# Power-law ageing from an exponential tail of barriers

Each bond in this problem obeys a simple exponential decay law, yet the number of broken bonds grows as a fractional power of time. At each **Predict** prompt, write down your answer before you read on.

## The problem

A model of amorphous silicon contains weak bonds that convert into defects while the layer is held under constant stress at temperature $T$. A converted bond is called broken. The model rests on four premises.

1. Every weak bond is intact at $t=0$. It converts irreversibly, independently of the others, and by first-order kinetics.
2. A bond with barrier $E$ under the stress converts at the rate $r(E)=\nu\,e^{-E/k_BT}$, where $k_B$ is Boltzmann's constant and the attempt frequency $\nu$ is the same for all bonds.
3. The barriers have an exponential density below a largest value $E_m$, and there are none above it:

$$
g(E)=\frac{1}{E_0}\exp\left(-\frac{E_m-E}{E_0}\right),\qquad E\le E_m. \tag{1}
$$

4. The barrier of each bond, the parameters $\nu$, $E_m$ and $E_0$, and the initial density $N_0$ of weak bonds are independent of time and temperature.

By convention, Eq. (1) is continued to $E\to-\infty$, so that its integral is 1. Step 4 bounds the effect of the negative barriers that this convention admits.

The first four entries of the table are assumed parameters, so the numerical results belong to the model and are not measured properties of amorphous silicon.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Attempt frequency | $\nu$ | 10¹⁰ s⁻¹ | assumed |
| Largest barrier | $E_m$ | 1.2 eV | assumed |
| Width of the tail | $E_0$ | 0.07 eV | assumed |
| Density of weak bonds | $N_0$ | 10¹⁸ cm⁻³ | assumed |
| Operating temperature | $T$ | 350 K | given |
| Temperature of an accelerated test | $T_2$ | 400 K | given |
| Stress time | $t_s$ | 10⁴ s | given |
| Density of broken bonds that defines failure | $N_c$ | 10¹⁷ cm⁻³ | given |
| Relative tolerance | $\eta$ | 0.01 | given |

**(a)** Derive the broken fraction $f(t)$, and show that it reduces to a power law at early times when $a=k_BT/E_0$ is less than 1.

**(b)** Find the time window in which each error of the power law stays below the fraction $\eta$ of its value.

**(c)** Find the density of broken bonds after the stress time $t_s$ at 350 K.

**(d)** Find the lifetime, defined as the time at which the density of broken bonds reaches $N_c$.

**(e)** Find the factor by which the test at 400 K shortens the lifetime, and the activation energy that describes this change.

**(f)** Find what replaces the power law when $a\ge1$.

## Solution

### Step 1. Follow one class of bonds

Let $p(E,t)$ be the probability that a bond with barrier $E$ has broken by time $t$. Premise 1 gives $\partial p/\partial t=r(E)(1-p)$ with $p(E,0)=0$, and the solution is

$$
p(E,t)=1-\exp\left[-\nu t\,e^{-E/k_BT}\right]. \tag{2}
$$

> **Predict.** Hold $t$ fixed and regard $p$ as a function of $E$. At what energy does it change from nearly 1 to nearly 0, and how does that energy move with time?

The change occurs where $r(E)\,t=1$. This condition defines the demarcation energy

$$
E_d(t)=k_BT\ln(\nu t),
$$

in terms of which $p=1-\exp[-e^{(E_d-E)/k_BT}]$. At $E=E_d$ the probability of being broken is $1-e^{-1}$. At $3k_BT$ above $E_d$ it is 0.0486, while at $3k_BT$ below $E_d$ the probability of being still intact is 1.9 × 10⁻⁹. Conversion therefore moves through the barrier distribution as a front a few $k_BT$ wide, with broken bonds below it and intact bonds above it.

At the operating temperature,

$k_BT$ = (8.617 × 10⁻⁵ eV/K) × (350 K) = 0.03016 eV.

Each tenfold increase of time advances the front by $k_BT\ln10$ = 0.0694 eV.

### Step 2. Estimate the sum over all bonds

> **Predict.** The front advances as the logarithm of time into a density that rises exponentially with energy. What function of time results? Replace the front by a sharp step at $E_d$ to find out.

The slowest bonds, those at $E_m$, have the time constant $\tau_m=1/r(E_m)$. We use it to define a dimensionless time $x$:

$$
\tau_m=\nu^{-1}e^{E_m/k_BT},\qquad x=\frac{t}{\tau_m},\qquad a=\frac{k_BT}{E_0}.
$$

These definitions give $E_m-E_d=-k_BT\ln x$. For $x<1$, a sharp step counts every bond below $E_d$ as broken and gives

$$
f_{\text{step}}=\int_{-\infty}^{E_d}g(E)\,dE=e^{-(E_m-E_d)/E_0}=x^{a}.
$$

The exponential of a logarithm is a power. Its exponent is the ratio of two energies: $k_BT$, by which the front advances when $\ln t$ grows by 1, and $E_0$, over which the density grows by a factor $e$.

### Step 3. Do the sum with the true front

The broken fraction is the average of Eq. (2) over the density (1):

$$
f(t)=\int_{-\infty}^{E_m}g(E)\,p(E,t)\,dE.
$$

> **Predict.** Which new variable removes the double exponential from this integral? What are its limits?

Take the argument of the outer exponential, $u=r(E)\,t=x\,e^{(E_m-E)/k_BT}$. It equals $x$ at $E=E_m$ and tends to infinity as $E\to-\infty$. The two pieces needed for the substitution are

$$
e^{-(E_m-E)/E_0}=\left(\frac{x}{u}\right)^{a},\qquad dE=-k_BT\,\frac{du}{u}.
$$

The minus sign reverses the limits, and $k_BT$ combines with the factor $1/E_0$ of the density to give $a$:

$$
f=a\,x^{a}\int_x^\infty u^{-a-1}\left(1-e^{-u}\right)du. \tag{3}
$$

Now integrate by parts, using $a\,u^{-a-1}\,du=-d(u^{-a})$:

$$
a\int_x^\infty u^{-a-1}\left(1-e^{-u}\right)du=x^{-a}\left(1-e^{-x}\right)+\int_x^\infty u^{-a}e^{-u}\,du.
$$

The last integral is the upper incomplete gamma function $\Gamma(1-a,x)$, defined by $\Gamma(s,x)=\int_x^\infty u^{s-1}e^{-u}\,du$. Hence, for every $a>0$ and $x>0$,

$$
f=1-e^{-x}+x^{a}\,\Gamma(1-a,x). \tag{4}
$$

The first part, $1-e^{-x}$, is the fraction that would be broken if all bonds had the barrier $E_m$. The second part is the excess due to the lower barriers. As $x\to\infty$ this excess vanishes and $f\to1$.

> **Predict.** For $x\ll1$, may the lower limit in Eq. (3) be moved to zero? If so, will the result lie above or below the step estimate $x^a$?

Near $u=0$ the integrand of Eq. (3) behaves as $u^{-a}$, which is integrable when $a<1$. Under this condition the boundary term $x^{-a}(1-e^{-x})$ tends to zero with $x$, and $\Gamma(1-a,x)$ tends to the complete gamma function $\Gamma(1-a)$. The leading term of $f$ is therefore the power law

$$
\boxed{\,f_P(t)=\Gamma(1-a)\left(\frac{t}{\tau_m}\right)^{a},\qquad a=\frac{k_BT}{E_0}<1.\,} \tag{5}
$$

This answers part (a). The step estimate has the right exponent but lacks the factor $\Gamma(1-a)$.

To compare that factor with 1, insert $u^{-a}=e^{-a\ln u}\ge1-a\ln u$ into its defining integral. With Euler's constant $\gamma=-\int_0^\infty e^{-u}\ln u\,du$, which is positive,

$$
\Gamma(1-a)=\int_0^\infty u^{-a}e^{-u}\,du\ge1+\gamma a>1.
$$

In the power-law regime, the bonds already broken above $E_d$ thus outnumber the bonds still intact below it.

### Step 4. Find the window of validity

> **Predict.** Equation (5) grows without limit, whereas a fraction cannot exceed 1. Which bonds does it count that the model does not contain?

The added range $0<u<x$ corresponds to barriers above $E_m$. Equation (5) counts these as though the exponential density continued upward, so it overestimates $f$ by

$$
f_P-f=a\,x^{a}\int_0^x u^{-a-1}\left(1-e^{-u}\right)du.
$$

Since $0<1-e^{-u}<u$ for positive $u$, this difference lies between 0 and $ax/(1-a)$. Divide by $f_P$ and use $(1-a)\Gamma(1-a)=\Gamma(2-a)$:

$$
0<1-\frac{f}{f_P}<\delta,\qquad \delta=\frac{a\,x^{1-a}}{\Gamma(2-a)}. \tag{6}
$$

The bound $\delta$ gives a quantitative meaning to the condition $t\ll\tau_m$. Setting $\delta=\eta$ gives the upper end of the window:

$$
t_{\text{hi}}=\tau_m\left[\frac{\eta\,\Gamma(2-a)}{a}\right]^{1/(1-a)}.
$$

> **Predict.** Is there also a limit at short times? Consider the rates that premise 2 assigns to negative barriers.

Negative barriers have rates above $\nu$. If those rates were capped at $\nu$, the broken fraction could not exceed $\nu t$, whereas $f_P/t$ diverges as $t\to0$. At the shortest times the power law therefore depends on our convention for the tail.

The share of bonds with negative barriers is

$$
\varepsilon=\int_{-\infty}^{0}g(E)\,dE=e^{-E_m/E_0}.
$$

Each of these bonds has a probability between 0 and 1 of being broken, so assigning them any other rates changes $f$ by at most $\varepsilon$. Because $x^a=(\nu t)^a e^{-E_m/E_0}$, this change, measured against the power law, is at most

$$
\frac{\varepsilon}{f_P}=\frac{1}{\Gamma(1-a)\,(\nu t)^{a}}. \tag{7}
$$

Setting this ratio equal to $\eta$ gives the lower end of the window:

$$
t_{\text{lo}}=\nu^{-1}\left[\eta\,\Gamma(1-a)\right]^{-1/a}.
$$

Equation (5) thus holds under premises 1 to 4 for $a<1$ and $\nu^{-1}\ll t\ll\tau_m$, whatever rates the negative barriers are given.

### Step 5. Put in the numbers

The exponent and the time scale are

$a$ = (0.03016 eV)/(0.07 eV) = 0.4309,

$E_m/k_BT$ = (1.2 eV)/(0.03016 eV) = 39.787,

$\tau_m$ = exp(39.787)/(10¹⁰ s⁻¹) = 1.90 × 10⁷ s.

The condition $a<1$ is met. The gamma functions are $\Gamma(1-a)$ = 1.565 and $\Gamma(2-a)$ = 0.8904, and the share of negative barriers is $\varepsilon$ = 3.6 × 10⁻⁸.

For part (b), the tolerance $\eta$ = 0.01 gives

$t_{\text{lo}}$ = 1.55 × 10⁻⁶ s and $t_{\text{hi}}$ = 2.08 × 10⁴ s,

a window that spans 10.1 decades of time.

For part (c), the stress time $t_s$ lies inside this window, so we use Eq. (5):

$x$ = (10⁴ s)/(1.90 × 10⁷ s) = 5.26 × 10⁻⁴,

$f_P$ = 1.565 × 0.0386 = 0.0605,

$N_0f_P$ = (10¹⁸ cm⁻³) × 0.0605 = **6.05 × 10¹⁶ cm⁻³**.

The full expression (4) gives 6.01 × 10¹⁶ cm⁻³, which is lower by 0.66 %. The sharp step of Step 2 would give 3.86 × 10¹⁶ cm⁻³.

> **Predict.** By what factor does the damage grow when the stress time is increased tenfold within the window? What happens to the slope of $\ln f$ against $\ln t$ as $t$ approaches $\tau_m$?

By Eq. (5), each decade multiplies the damage by $10^a$ = 2.70. The conversion rate $df_P/dt=af_P/t$ falls as $t^{a-1}$. No individual bond has changed its rate: the ageing slows because the bonds with low barriers are used up first.

For the slope, differentiate Eq. (4). The derivative of $1-e^{-x}$ cancels the term that comes from the lower limit of the incomplete gamma function, leaving $df/dx=a\,x^{a-1}\Gamma(1-a,x)$. The local exponent is then

$$
n=\frac{d\ln f}{d\ln t}=a\left(1-\frac{1-e^{-x}}{f}\right).
$$

It is smaller than $a$, and it approaches $a$ as $x\to0$ because $(1-e^{-x})/f$ then vanishes as $x^{1-a}$. The table follows these quantities at 350 K.

| $t$ (s) | $E_d$ (eV) | $f_P$, Eq. (5) | $f$, Eq. (4) | $1-f/f_P$ (%) | $\delta$ (%) | $n$ |
|---|---|---|---|---|---|---|
| 1 | 0.694 | 0.00114 | 0.00114 | 0.00348 | 0.00348 | 0.431 |
| 100 | 0.833 | 0.00831 | 0.00831 | 0.0479 | 0.0479 | 0.431 |
| 10⁴ | 0.972 | 0.0605 | 0.0601 | 0.658 | 0.658 | 0.427 |
| 10⁶ | 1.111 | 0.440 | 0.400 | 8.97 | 9.05 | 0.376 |
| 10⁷ | 1.181 | 1.19 | 0.822 | 30.7 | 33.6 | 0.217 |

In the last row the front is within $k_BT$ of $E_m$. There the power law exceeds 1 although $t$ is still less than $\tau_m$, while Eq. (4) stays below 1.

### Step 6. Invert for the lifetime

Failure occurs at the fraction

$f_c=N_c/N_0$ = (10¹⁷ cm⁻³)/(10¹⁸ cm⁻³) = 0.10.

> **Predict.** Will the lifetime found from the power law be too long or too short? Will its relative error be larger or smaller than the relative error in $f$?

Solving $f_P=f_c$ gives the power-law lifetime

$$
t_P=\tau_m\left[\frac{f_c}{\Gamma(1-a)}\right]^{1/a}. \tag{8}
$$

With $1/a$ = 2.321, the answer to part (d) is

$t_P$ = (1.90 × 10⁷ s) × 0.00169 = **3.22 × 10⁴ s**.

Let $t_c$ be the lifetime given by the full expression, $f(t_c)=f_c$. Since $f$ increases with time and lies below $f_P$, the power-law lifetime is the shorter of the two. To find by how much, write $f_P(t_c)=f_c\,(t_c/t_P)^a$ and rearrange:

$$
\frac{t_c}{t_P}=\left[\frac{f(t_c)}{f_P(t_c)}\right]^{-1/a}\approx1+\frac{\delta}{a}.
$$

The last form is the first order in $\delta$, which is the leading term of $1-f/f_P$ at small $x$. A relative error in the damage is thus magnified by $1/a$ in the lifetime.

Here $t_P$ lies beyond $t_{\text{hi}}$, and $\delta$ = 1.28 % at that time, so the estimated correction is 3.0 %. Solving Eq. (4) numerically gives $t_c$ = 3.31 × 10⁴ s, which exceeds $t_P$ by 3.1 %.

The same magnification acts on the prefactor and on the failure criterion. Dropping $\Gamma(1-a)$ from Eq. (8) would lengthen the predicted lifetime by a factor of 2.83. Halving $N_c$ would shorten $t_P$ by a factor of $2^{1/a}$ = 5.00.

### Step 7. Raise the temperature

> **Predict.** Does heating merely shift the line of $\ln f_P$ against $\ln t$, or does it also tilt it? Is the activation energy of the lifetime equal to $E_m$?

Heating shortens $\tau_m$, and it also tilts the line because $a$ is proportional to $T$. At 400 K,

$a$ = 0.4924, $\Gamma(1-a)$ = 1.747 and $\tau_m$ = 1.32 × 10⁵ s.

Equation (8) then gives $t_P$ = 395 s, and the acceleration factor of part (e) is

$t_P(T)/t_P(T_2)$ = (3.22 × 10⁴ s)/(395 s) = **81.4**.

Solving Eq. (4) at both temperatures gives 78.8 for the same ratio.

The broken fraction is plotted against time on logarithmic axes at 350 K and 400 K, from the full expression (4) and from the power law (5), with $\nu$, $E_m$ and $E_0$ held fixed. Heating raises the early slope from 0.431 to 0.492 and brings forward the crossing of the failure level $f_c$ = 0.10. At both temperatures the full result follows the straight line closely up to failure, then bends below it and saturates at 1 as $t$ passes $\tau_m$.

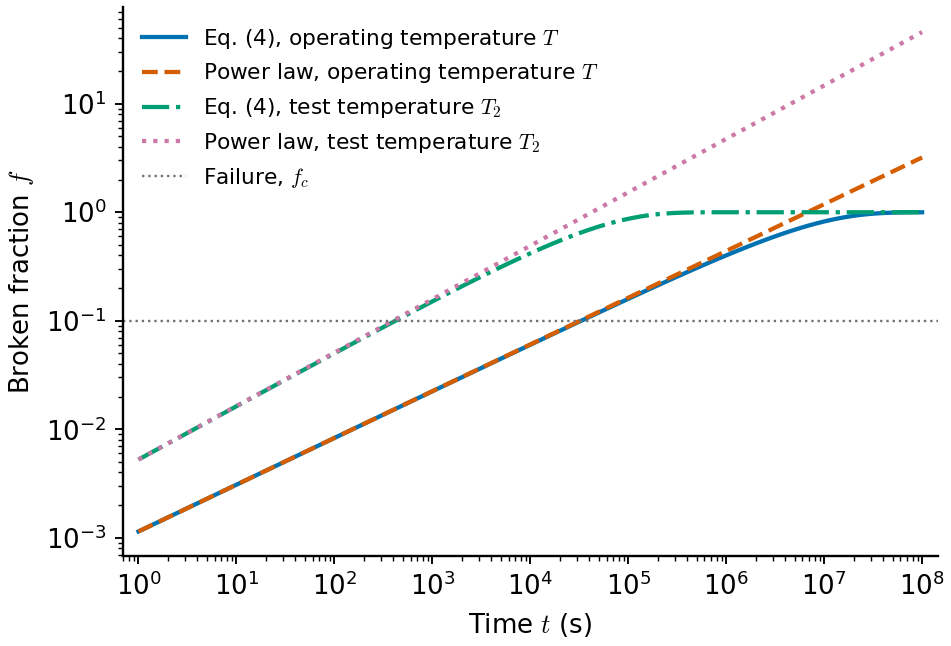

For the activation energy, put $\beta=1/k_BT$, so that $a=1/(\beta E_0)$ and $da/d\beta=-a/\beta$. The logarithm of Eq. (8) is

$$
\ln(\nu t_P)=\beta\left[E_m+E_0\ln f_c-E_0\ln\Gamma(1-a)\right].
$$

Define the activation energy of the lifetime as $E_t=d\ln(\nu t_P)/d\beta$ at fixed $f_c$. With the digamma function $\psi(s)=d\ln\Gamma(s)/ds$,

$$
\begin{aligned}
E_t&=E_m+E_0\ln f_c-E_0\ln\Gamma(1-a)-k_BT\,\psi(1-a)\\
&=E_d(t_P)-k_BT\,\psi(1-a).
\end{aligned} \tag{9}
$$

At 350 K the front at failure stands at $E_d$ = 1.007 eV and $\psi(1-a)$ = −1.66, so $E_t$ = **1.057 eV**. This is less than $E_m$: the lifetime is governed by the barriers that the front has reached at failure. It also depends on the criterion, since dividing $f_c$ by 10 lowers $E_t$ by $E_0\ln10$ = 0.161 eV.

> **Predict.** Suppose you compare the damage at a fixed time instead of the time to a fixed damage. Do you obtain the same activation energy?

Write Eq. (5) as $\ln f_P=\ln\Gamma(1-a)+a\ln(\nu t)-E_m/E_0$ and differentiate at fixed $t$:

$$
E_f=-\frac{\partial\ln f_P}{\partial\beta}=a\left[E_d(t)-k_BT\,\psi(1-a)\right].
$$

At $t=t_P$, comparison with Eq. (9) gives $E_f=aE_t$ = 0.456 eV. The two energies differ by the factor $a$ because the damage grows as the power $a$ of time.

The two temperatures differ by $\Delta\beta$ = 4.144 eV⁻¹. The Arrhenius factor formed with the lifetime energy is $\exp(E_t\Delta\beta)$ = 80.1, and its difference from 81.4 arises from the temperature dependence of $E_t$ in Eq. (9). The factor formed with the damage energy is $\exp(E_f\Delta\beta)$ = 6.61. Using the latter to project the lifetime from 400 K down to 350 K would give a result too short by a factor of 12.3.

### Step 8. Cross the limit $a=1$

> **Predict.** The exponent $a$ reaches 1 at $T_0=E_0/k_B$, which is 812 K in this model. Does the early damage grow faster than linearly above that temperature?

Average the rate over all bonds, using the variable $y=(E_m-E)/E_0$:

$$
\langle r\rangle=\frac{1}{\tau_m}\int_0^\infty e^{-y}\,e^{y/a}\,dy=\frac{a}{(a-1)\,\tau_m},\qquad a>1.
$$

For $a>1$ the density falls toward low barriers faster than the rate rises, and the average is finite. Because $(1-e^{-rt})/t$ is bounded by $r$ and tends to $r$ as $t\to0$, the dominated convergence theorem gives $f/t\to\langle r\rangle$. The early growth is then linear:

$$
f\approx\frac{a}{a-1}\,\frac{t}{\tau_m},\qquad a>1,\quad t\to0.
$$

At $a=1$, insert the small-$x$ expansion $\Gamma(0,x)\approx-\ln x-\gamma$ into Eq. (4):

$$
f\approx x\left[\ln\frac1x+1-\gamma\right],\qquad a=1,\quad x\ll1.
$$

These two forms answer part (f). For $a<1$ the integral for $\langle r\rangle$ diverges at its low-barrier end, so no single mean rate describes the early ageing. The moving front sets the pace instead, and at 350 K the broken fraction of the model grows with the exponent $k_BT/E_0$ = 0.431.